# Long-range order in Dyson's hierarchical model and in the Ising chain with couplings $J_0/r^a$

## Definitions and results

Ising spins $s_i=\pm1$ occupy the sites $i=0,1,\dots,2^N-1$ of a line with free ends. There is no external field. Angular brackets denote canonical averages at a temperature $T>0$, with $\beta=1/k_BT$. The exponent $a$ lies in the range $1<a<2$ unless stated otherwise, and $u=2^{a-1}$, so that $1<u<2$.

A **block of level $p$** is a set of $2^p$ consecutive sites whose first index is a multiple of $2^p$. For $p\ge1$ it consists of two blocks of level $p-1$, its left and right halves. The sum of the spins in a block $B$ is $M_B$. The **hierarchical model** with $N$ levels has the energy

$$H_N=-\sum_{p=1}^{N}w_p\sum_{B\text{ of level }p}M_B^2,\qquad w_p=J\,2^{-pa},\qquad J>0, \tag{1}$$

with $H_0=0$. The **chain** on the same sites has the energy

$$H_N^{\rm ch}=-\sum_{i<j}\frac{J_0}{|i-j|^a}\,s_is_j,\qquad J_0>0. \tag{2}$$

Let $M_p$ be the total spin of a system of $2^p$ sites, and let $\langle\cdot\rangle_p$ be the average with the energy $H_p$. Order is measured by

$$f_p=\frac{\langle M_p^2\rangle_p}{4^p},\qquad m^2=\liminf_{N\to\infty}f_N, \tag{3}$$

where $f_0=1$. **Long-range order** means $m^2>0$, and $T_c$ is the supremum of the temperatures at which it holds. The quantities $f_N^{\rm ch}$, $m_{\rm ch}^2$ and $T_c^{\rm ch}$ are defined in the same way with the energy (2).

The proofs use the two **Griffiths inequalities**. They hold for a finite system in zero field with energy $-\sum_{i<j}J_{ij}s_is_j$ and all $J_{ij}\ge0$:

$$\langle s_is_j\rangle\ge0,\qquad \frac{\partial\langle s_is_j\rangle}{\partial(\beta J_{ln})}=\langle s_is_js_ls_n\rangle-\langle s_is_j\rangle\langle s_ls_n\rangle\ge0. \tag{4}$$

The mean square of a sum of spins is a sum of pair correlations. By (4) it cannot decrease when a coupling is raised or the temperature is lowered. Long-range order therefore holds at every temperature below $T_c$.

**Theorem.** For $1<a<2$ the following statements hold.

**A. Loss of order per level.** For every $p\ge1$,

$$f_{p-1}-f_p\le\delta_p,\qquad \delta_p=\frac{k_BT}{2J}\,2^{-p(2-a)}. \tag{5}$$

**B. Order in the hierarchical model.** The $\delta_p$ have a finite sum, and

$$m^2\ge1-\frac{T}{T_1},\qquad k_BT_1=2J\,(2^{2-a}-1). \tag{6}$$

**C. Transfer to the chain.** If the two coupling constants are related by

$$J=\tfrac12\,(1-2^{-a})\,J_0, \tag{7}$$

then $f_N^{\rm ch}\ge f_N$ for every $N$, and hence $m_{\rm ch}^2\ge m^2$.

**D. Mean-field upper bounds.** Neither model has long-range order above its mean-field temperature, given by

$$k_BT_{\rm MF}=\frac{2Ju}{(u-1)(2u-1)},\qquad k_BT_{\rm MF}^{\rm ch}=2\zeta(a)\,J_0, \tag{8}$$

where $\zeta$ is the Riemann zeta function.

**E. Sharper lower bound.** The bound (6) remains true with $T_1$ replaced by a higher temperature:

$$m^2\ge1-\frac{T}{T_2},\qquad k_BT_2=\frac{k_BT_1}{1-2^{1-a}}=2J\,\frac{2-u}{u-1}. \tag{9}$$

Problems 1 to 5 prove A, B and C. Problem 6 proves D, and Problems 7 and 8 prove E. Problems 9 and 10 compare the bounds and evaluate them for $a=1.2$.

## Problem 1. The hierarchical model as a pair ferromagnet

*Write (1) in terms of pair couplings $J_{ij}$. For both models find the total coupling $\hat J$, defined as the supremum of $\sum_{j\ne i}J_{ij}$ over all sites and sizes, and show that it is finite for $a>1$.*

**Solution.** Since $s_i^2=1$, a block of level $p$ has

$$M_B^2=2^p+2\sum_{i<j\in B}s_is_j .$$

Let $d(i,j)$ be the lowest level at which the distinct sites $i$ and $j$ share a block. They then share one block at each level from $d(i,j)$ to $N$. Up to an additive constant, $H_N=-\sum_{i<j}J_{ij}s_is_j$ with

$$J_{ij}=2\sum_{p=d}^{N}w_p=2J\,2^{-da}\,\frac{1-2^{-a(N-d+1)}}{1-2^{-a}},\qquad d=d(i,j). \tag{10}$$

All these couplings are positive, so the inequalities (4) apply.

A site shares its block of level $p$ with $2^p-1$ other sites, and that level contributes $2w_p$ to its coupling with each of them. Thus $\sum_{j\ne i}J_{ij}=2\sum_{p=1}^Nw_p(2^p-1)$, which increases with $N$. For $a>1$ the limit is a difference of two geometric series:

$$\hat J=2J\left[\frac1{2^{a-1}-1}-\frac1{2^a-1}\right]=\frac{2Ju}{(u-1)(2u-1)}. \tag{11}$$

In the chain a site has at most two partners at each distance $r$, and a site in the middle acquires both as $N\to\infty$. Hence

$$\hat J^{\rm ch}=2J_0\sum_{r=1}^\infty r^{-a}=2\zeta(a)\,J_0. \tag{12}$$

For $a\le1$ both series diverge, and so does the energy per spin of the fully aligned state. The condition $a>1$ keeps this energy finite.

## Problem 2. A Gaussian bound for two identical systems

*Two variables $X$ and $Y$ take values in the same finite set of real numbers. Their joint probability is proportional to $\mu(X)\,\mu(Y)\,e^{-\kappa(X-Y)^2}$, with positive weights $\mu$ and $\kappa>0$. Show that, whatever the weights,*

$$\langle(X-Y)^2\rangle\le\frac1{2\kappa}. \tag{13}$$

**Solution.** Shift the difference by a real number $h$ and define

$$Z(h)=\sum_{X,Y}\mu(X)\,\mu(Y)\,e^{-\kappa(X-Y-h)^2}.$$

The Fourier representation of a Gaussian is

$$e^{-\kappa x^2}=\frac1{\sqrt{4\pi\kappa}}\int_{-\infty}^{\infty}e^{-t^2/(4\kappa)}\,e^{\mathrm itx}\,dt. \tag{14}$$

With $x=X-Y-h$ the sums over $X$ and $Y$ separate. They give $\hat\mu(t)=\sum_X\mu(X)e^{\mathrm itX}$ and its complex conjugate. Because $|\hat\mu(t)|^2$ is even in $t$,

$$Z(h)=\frac1{\sqrt{4\pi\kappa}}\int_{-\infty}^{\infty}e^{-t^2/(4\kappa)}\,|\hat\mu(t)|^2\cos(th)\,dt .$$

The factor that multiplies the cosine is non-negative. Let $\overline{t^2}$ be the mean of $t^2$ with this factor as the weight. Differentiating both forms of $Z(h)$ twice at $h=0$ gives

$$\frac{Z''(0)}{Z(0)}=4\kappa^2\langle(X-Y)^2\rangle-2\kappa=-\overline{t^2}.$$

It follows that

$$\langle(X-Y)^2\rangle=\frac1{2\kappa}-\frac{\overline{t^2}}{4\kappa^2},$$

and $\overline{t^2}\ge0$ proves (13). The equality of the two weight functions is what turns the product of the two transforms into a squared modulus.

## Problem 3. The loss of order in one step

*Prove statement A by regarding the system with $p$ levels as two coupled systems with $p-1$ levels. Check the result for $p=1$.*

**Solution.** Let $X$ and $Y$ be the total spins of the left and right halves, so that $M_p=X+Y$, and put $D=X-Y$. By (1),

$$H_p=H_{p-1}^{\rm left}+H_{p-1}^{\rm right}-w_p(X+Y)^2 .$$

The argument has three steps, and the first two use the identity

$$(X+Y)^2=2X^2+2Y^2-(X-Y)^2. \tag{15}$$

*Step 1: the difference of the halves is bounded.* Insert (15) into the Boltzmann factor and sum over all configurations with given $X$ and $Y$. The joint probability takes the form of Problem 2, with $\kappa=\beta w_p$ and

$$\mu(X)=e^{2\beta w_pX^2}\sum_{s:\;M_{p-1}=X}e^{-\beta H_{p-1}(s)} .$$

The two halves have the same $\mu$, because they are copies of one system. Therefore

$$\langle D^2\rangle_p\le\frac{k_BT}{2w_p}=\frac{k_BT}{2J}\,2^{pa}. \tag{16}$$

*Step 2: the whole is expressed through a half.* Average (15) and use the symmetry $\langle X^2\rangle_p=\langle Y^2\rangle_p$. This gives

$$4\langle X^2\rangle_p=\langle M_p^2\rangle_p+\langle D^2\rangle_p. \tag{17}$$

*Step 3: a coupled half is compared with an isolated one.* Removing the term $-w_p(X+Y)^2$ lowers every pair coupling by $2w_p$ and leaves two independent systems with $p-1$ levels. By (4) this cannot increase the mean of $X^2$, so

$$\langle X^2\rangle_p\ge\langle M_{p-1}^2\rangle_{p-1}=4^{p-1}f_{p-1}.$$

Insert this inequality and (16) into (17) and divide by $4^p$:

$$f_{p-1}\le f_p+\frac{k_BT}{2J}\,\frac{2^{pa}}{4^p}=f_p+\delta_p .$$

This is (5).

For $p=1$ there are two aligned states with energy $-4w_1$ and two opposed states with energy zero. With $z=4\beta w_1$ one finds $f_0-f_1=1/(e^z+1)$, while $\delta_1=1/(2z)$. The inequality $e^z+1>2z$, which follows from $e^z\ge ez$, confirms (5) in this case.

## Problem 4. Summation over the levels

*Prove statement B. Show also that the spins at the two ends of the system stay correlated as $N\to\infty$ when $T<T_1$.*

**Solution.** Add the inequalities (5) for $p=1,\dots,N$. The left sides telescope to $1-f_N$. The $\delta_p$ form a geometric sequence of ratio $2^{-(2-a)}$, which is less than 1 for $a<2$. Hence

$$1-f_N\le\frac{k_BT}{2J}\,\frac{1-2^{-N(2-a)}}{2^{2-a}-1}<\frac{T}{T_1}. \tag{18}$$

The last bound does not depend on $N$. It proves (6), and it gives long-range order for all $T<T_1$. For $a\ge2$ the $\delta_p$ do not tend to zero and their sum diverges. The condition $a<2$ thus comes from the summation, and the condition $a>1$ from Problem 1.

For the end spins, note that $H_N$ is unchanged when the two halves of any block are exchanged. Such exchanges move a site to any position within its half of the system and leave the other half untouched. All pairs with one site in each half therefore have the same correlation, namely $\langle XY\rangle_N/4^{N-1}$. From $4XY=M_N^2-D^2$ and (16),

$$\langle s_0\,s_{2^N-1}\rangle_N=f_N-\frac{\langle D^2\rangle_N}{4^N}\ge f_N-\delta_N. \tag{19}$$

Since $\delta_N\to0$, the lower limit of this correlation is at least $m^2$, which is positive for $T<T_1$.

## Problem 5. Comparison with the chain

*Prove statement C. Show that (7) is the largest $J$ for which no hierarchical coupling exceeds the corresponding coupling of the chain at any size.*

**Solution.** Two sites in a common block of level $d$ are at a distance $|i-j|\le2^d-1$, so $2^{-da}<|i-j|^{-a}$. Equation (10) then gives

$$J_{ij}<\frac{2J}{1-2^{-a}}\,2^{-da}<\frac{2J}{1-2^{-a}}\,\frac1{|i-j|^a}.$$

With the choice (7) the right side equals $J_0/|i-j|^a$. The chain is then obtained from the hierarchical model by raising every pair coupling. By (4), each pair correlation of the chain is at least as large as its hierarchical counterpart. Summing over all pairs gives $f_N^{\rm ch}\ge f_N$, which is statement C.

Inserting (7) into (6) yields the explicit bound

$$m_{\rm ch}^2\ge1-\frac{k_BT}{(1-2^{-a})(2^{2-a}-1)\,J_0}. \tag{20}$$

The chain therefore has long-range order at low temperature for every $a$ between 1 and 2. The lower bound in (19) applies to its end spins as well.

To see that $J$ cannot be raised, take $i=0$ and $j=2^d-1$. For $N\to\infty$ the ratio of the hierarchical coupling to that of the chain tends to

$$\frac{2J}{(1-2^{-a})J_0}\,(1-2^{-d})^a .$$

The last factor tends to 1 as $d$ grows. If $J$ exceeds the value (7), this ratio exceeds 1 for large $d$.

## Problem 6. No order above the mean-field temperature

*For a pair ferromagnet with total coupling $\hat J$, the mean-field equation $\bar s=\tanh(\beta\hat J\bar s)$ has a positive solution precisely when $\beta\hat J>1$. This defines $k_BT_{\rm MF}=\hat J$. Prove that there is no long-range order when $\beta\hat J<1$.*

**Solution.** Fix two sites $i\ne j$ and multiply all couplings of site $i$ by a factor $\lambda$ between 0 and 1. At $\lambda=0$ the spin $s_i$ is free, and $\langle s_is_j\rangle=0$. The derivative formula in (4), with $s_i^2=1$, gives

$$\frac{d}{d\lambda}\langle s_is_j\rangle_\lambda=\beta\sum_{l\ne i}J_{il}\left[\langle s_ls_j\rangle_\lambda-\langle s_is_j\rangle_\lambda\langle s_is_l\rangle_\lambda\right].$$

By the first Griffiths inequality the subtracted product is non-negative. By the second, $\langle s_ls_j\rangle_\lambda$ is at most its value at $\lambda=1$. Integration from 0 to 1 therefore yields

$$\langle s_is_j\rangle\le\beta\sum_{l\ne i}J_{il}\,\langle s_ls_j\rangle,\qquad i\ne j .$$

Let $\chi$ be the largest value of $\sum_j\langle s_is_j\rangle$ over the sites $i$ of the finite system. At a site where it is attained, sum the inequality over $j\ne i$ and add the term $j=i$, which equals 1. The result is $\chi\le1+\beta\hat J\chi$. For $\beta\hat J<1$ this means $\chi\le1/(1-\beta\hat J)$, and so

$$\frac{\langle M_N^2\rangle}{4^N}\le\frac{\chi}{2^N}\le\frac{1}{2^N(1-\beta\hat J)}. \tag{21}$$

The right side tends to zero as $N\to\infty$. With the total couplings (11) and (12), this proves statement D. Together with Problems 4 and 5 it shows that both models have a transition temperature that is positive and finite.

## Problem 7. The Gaussian bound at all levels

*For a real vector $\mathbf x$ with one component per site define*

$$E(\mathbf x)=\sum_{q=1}^Nw_q\sum_{B\text{ of level }q}\left[2^q\sum_{i\in B}x_i^2-\Big(\sum_{i\in B}x_i\Big)^2\right], \tag{22}$$

*and let $\mathcal Z(\mathbf h)=\sum_{\mathbf s}e^{-\beta E(\mathbf s-\mathbf h)}$. Show that $\mathcal Z(\mathbf h)\le\mathcal Z(\mathbf 0)$ for every real vector $\mathbf h$.*

**Solution.** For a spin configuration, $E(\mathbf s)$ equals $H_N$ plus a constant. The square bracket in (22) equals $\sum_{i<j\in B}(x_i-x_j)^2$, which does not change when the same number is added to all components in $B$. Hence $\mathcal Z(\mathbf h)=\mathcal Z(\mathbf 0)$ for every constant vector $\mathbf h$.

Write the site indices in binary notation, and pick the digit of value $2^{\ell-1}$, where $1\le\ell\le N$. Let $A$ be the set of sites at which this digit is 0, and let $\theta$ be the map that flips it. Describe $\mathbf x$ by two vectors on $A$, with components $y_i=x_i$ and $z_i=x_{\theta i}$.

A block of level $q<\ell$ lies wholly in $A$ or wholly in $\theta A$, and $\theta$ pairs the blocks of these two kinds. A block of level $q\ge\ell$ is mapped onto itself. Its sum is $U_B(\mathbf y)+U_B(\mathbf z)$, where $U_B$ denotes the sum of the components over $B\cap A$. Applying (15) to each block of the second type gives

$$E(\mathbf x)=G(\mathbf y)+G(\mathbf z)+\sum_{q\ge\ell}w_q\sum_{B\text{ of level }q}\left[U_B(\mathbf y)-U_B(\mathbf z)\right]^2 .$$

Here $G$ collects the remaining terms of one side, and it is the same real function for both sides.

Represent each factor $e^{-\beta w_q[U_B(\mathbf y)-U_B(\mathbf z)]^2}$ by (14), with its own variable $t_B$. Let $\mathbf h'$ and $\mathbf h''$ be the two parts of $\mathbf h$. The spin sums over the two sides separate:

$$\mathcal Z(\mathbf h',\mathbf h'')=\int d\nu(\mathbf t)\,\Phi(\mathbf t,\mathbf h')\,\Phi(\mathbf t,\mathbf h'')^*,$$

$$\Phi(\mathbf t,\mathbf h')=\sum_{\boldsymbol\sigma}\exp\Big[-\beta G(\boldsymbol\sigma-\mathbf h')+\mathrm i\sum_Bt_B\,U_B(\boldsymbol\sigma-\mathbf h')\Big].$$

In these formulas $\boldsymbol\sigma$ runs over the spin configurations on $A$, and $d\nu$ is a positive Gaussian measure. The Cauchy–Schwarz inequality gives

$$\mathcal Z(\mathbf h',\mathbf h'')^2\le\mathcal Z(\mathbf h',\mathbf h')\,\mathcal Z(\mathbf h'',\mathbf h''). \tag{23}$$

At least one of the two vectors on the right therefore has a value of $\mathcal Z$ no smaller than $\mathcal Z(\mathbf h)$. That vector is independent of the chosen digit, and it remains independent of any digit on which $\mathbf h$ did not depend. Repeating the replacement for $\ell=1,\dots,N$ leads to a constant vector without lowering $\mathcal Z$ at any step. Hence $\mathcal Z(\mathbf h)\le\mathcal Z(\mathbf 0)$.

## Problem 8. The sharper lower bound

*In the system with $N$ levels, bound the mean square of the difference $D_B$ between the spin sums of the two halves of a block $B$ of level $p\le N$. Deduce statement E.*

**Solution.** Choose $h_i=\varepsilon$ on the left half of $B$, $h_i=-\varepsilon$ on the right half, and $h_i=0$ elsewhere. This vector is constant on each block of level below $p$, so those terms of (22) do not change. At each level $q\ge p$ one block contains $B$. Its sum is unchanged, and its sum of squares changes by $-2\varepsilon D_B+2^p\varepsilon^2$. Thus

$$E(\mathbf s-\mathbf h)-E(\mathbf s)=\Lambda_p\,(2^p\varepsilon^2-2\varepsilon D_B),$$

$$\Lambda_p=\sum_{q=p}^N2^qw_q=J\,u^{-p}\,\frac{1-u^{-(N-p+1)}}{1-u^{-1}} .$$

The result of Problem 7 now reads

$$\big\langle e^{2\beta\varepsilon\Lambda_pD_B}\big\rangle_N\le e^{\beta\Lambda_p2^p\varepsilon^2}.$$

Spin reversal gives $\langle D_B\rangle_N=0$. Comparing the terms of order $\varepsilon^2$ as $\varepsilon\to0$ gives $2\beta^2\Lambda_p^2\langle D_B^2\rangle_N\le\beta\Lambda_p2^p$, that is,

$$\langle D_B^2\rangle_N\le\frac{2^p\,k_BT}{2\Lambda_p}. \tag{24}$$

For $p=N$ this is (16). For $p<N$ the right side is smaller than that of (16), because $\Lambda_p$ includes the couplings of all higher levels.

Put $g_p=\langle M_B^2\rangle_N/4^p$. By the exchange symmetry of Problem 4, it is the same for all blocks of level $p$. Its end values are $g_0=1$ and $g_N=f_N$, and (15) gives $g_{p-1}-g_p=\langle D_B^2\rangle_N/4^p$. Summing over $p$ and using (24),

$$1-f_N\le\frac{k_BT}{2J}\sum_{p=1}^N\frac{1-u^{-1}}{1-u^{-(N-p+1)}}\;2^{-p(2-a)}. \tag{25}$$

The fraction inside the sum is at most 1, and at fixed $p$ it tends to $1-u^{-1}$ as $N\to\infty$. The geometric series of Problem 4 dominates the sum, so the limit may be taken term by term. The right side of (25) tends to $(1-u^{-1})\,T/T_1=T/T_2$, which proves (9).

## Problem 9. The distance from mean-field theory

*Find the ratio of the bounds $T_2$ and $T_{\rm MF}$, and determine how the bounds for the chain behave as $a\to1$.*

**Solution.** Dividing (9) by the first formula of (8) gives

$$\frac{T_2}{T_{\rm MF}}=\frac{(2-u)(2u-1)}{u}=1-\frac{2(u-1)^2}{u}. \tag{26}$$

Since $T_2\le T_c\le T_{\rm MF}$, the transition temperature of the hierarchical model lies below its mean-field value by a fraction of at most $2(u-1)^2/u$. This fraction vanishes quadratically as $a\to1$.

For the chain, (7) reads $2J/J_0=(2u-1)/(2u)$. Statements C, D and E combine to

$$\frac{(2u-1)(2-u)}{2u\,(u-1)}\le\frac{k_BT_c^{\rm ch}}{J_0}\le2\zeta(a). \tag{27}$$

As $a\to1$, the ratio $(u-1)/(a-1)$ tends to $\ln2$, and $(a-1)\zeta(a)$ tends to 1. Multiplied by $a-1$, the lower bound therefore tends to $1/(2\ln2)$ and the upper bound to 2. In this limit $k_BT_c^{\rm ch}/J_0$ diverges, staying between two constant multiples of $1/(a-1)$.

The temperature $k_BT/J_0$ of each of the four bounds is plotted against $a$ on a logarithmic scale, with $J$ tied to $J_0$ by (7). The transition temperature of the hierarchical model lies between $T_2$ and $T_{\rm MF}$, which merge on this scale as $a\to1$, and that of the chain lies in the wider band between $T_2$ and $T_{\rm MF}^{\rm ch}$. The simpler bound $T_1$ stays finite as $a\to1$ and misses the divergence, while both lower bounds fall to zero as $a\to2$.

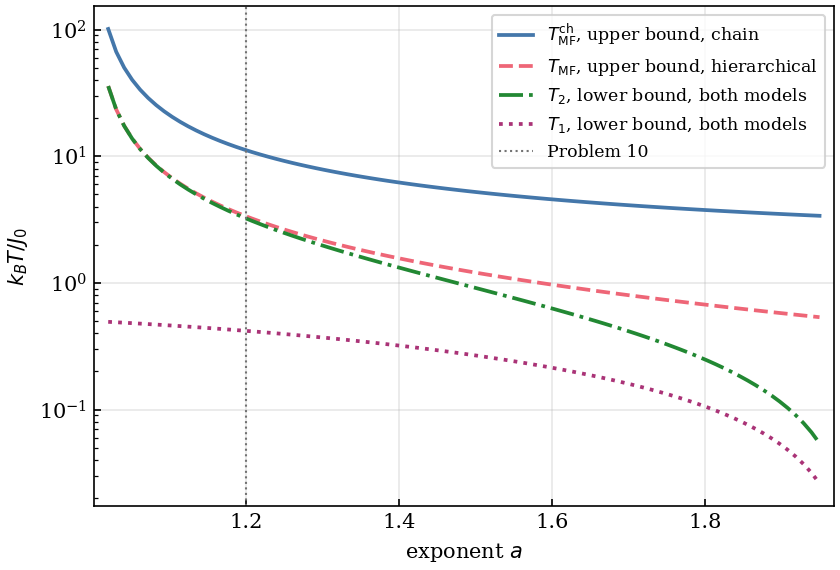

## Problem 10. The chain with $a=1.2$

*For this exponent, enclose the transition temperatures of both models. Find lower bounds on $m_{\rm ch}^2$ at $k_BT=0.2\,J_0$ and at $k_BT=2\,J_0$.*

**Solution.** Here $u=1.149$. Each $\delta_p$ is $0.574$ times the preceding one, so the series of Problem 4 converges. By (7), the hierarchical model to be compared with the chain has $J=0.282\,J_0$. Equations (6), (8) and (9) give the following values.

| Quantity | In units of $J$ | In units of $J_0$ |
|---|---|---|
| $k_BT_1$, lower bound from (5) | 1.482 | 0.419 |
| $k_BT_2$, lower bound from (24) | 11.45 | 3.23 |
| $k_BT_{\rm MF}$, hierarchical model | 11.91 | 3.36 |
| $k_BT_{\rm MF}^{\rm ch}$, chain | 39.61 | 11.18 |

*Hierarchical model.* The transition temperature satisfies

$$11.45\le\frac{k_BT_c}{J}\le11.91.$$

By (26) it lies within 3.85 % of the mean-field value. Including the higher levels in (24) has raised the lower bound by the factor $T_2/T_1=7.73$.

*Order in the chain.* At $k_BT=0.2\,J_0$ the temperature is below $T_1$, and (20) gives $m_{\rm ch}^2\ge0.522$. The sharper bound (9), transferred by statement C, gives $m_{\rm ch}^2\ge0.938$.

At $k_BT=2\,J_0$ the temperature lies between $T_1$ and $T_2$. The right side of (20) is negative there, but (9) still gives $m_{\rm ch}^2\ge0.381$. By (19), the same numbers bound from below the correlation of the two end spins in the limit $N\to\infty$.

*Transition temperature of the chain.* The upper and lower bounds in (27) differ by the factor

$$\frac{T_{\rm MF}^{\rm ch}}{T_2}=\frac{\hat J^{\rm ch}}{\hat J}\cdot\frac{T_{\rm MF}}{T_2}=3.33\times1.04=3.46.$$

The larger factor is the first. It arises in the comparison of Problem 5, where the hierarchical model retains 30.1 % of the total coupling of the chain.

The chain with couplings $J_0/r^a$ and $a=1.2$ thus has long-range order for $k_BT<3.23\,J_0$ and none for $k_BT>11.18\,J_0$:

$$3.23\le\frac{k_BT_c^{\rm ch}}{J_0}\le11.18.$$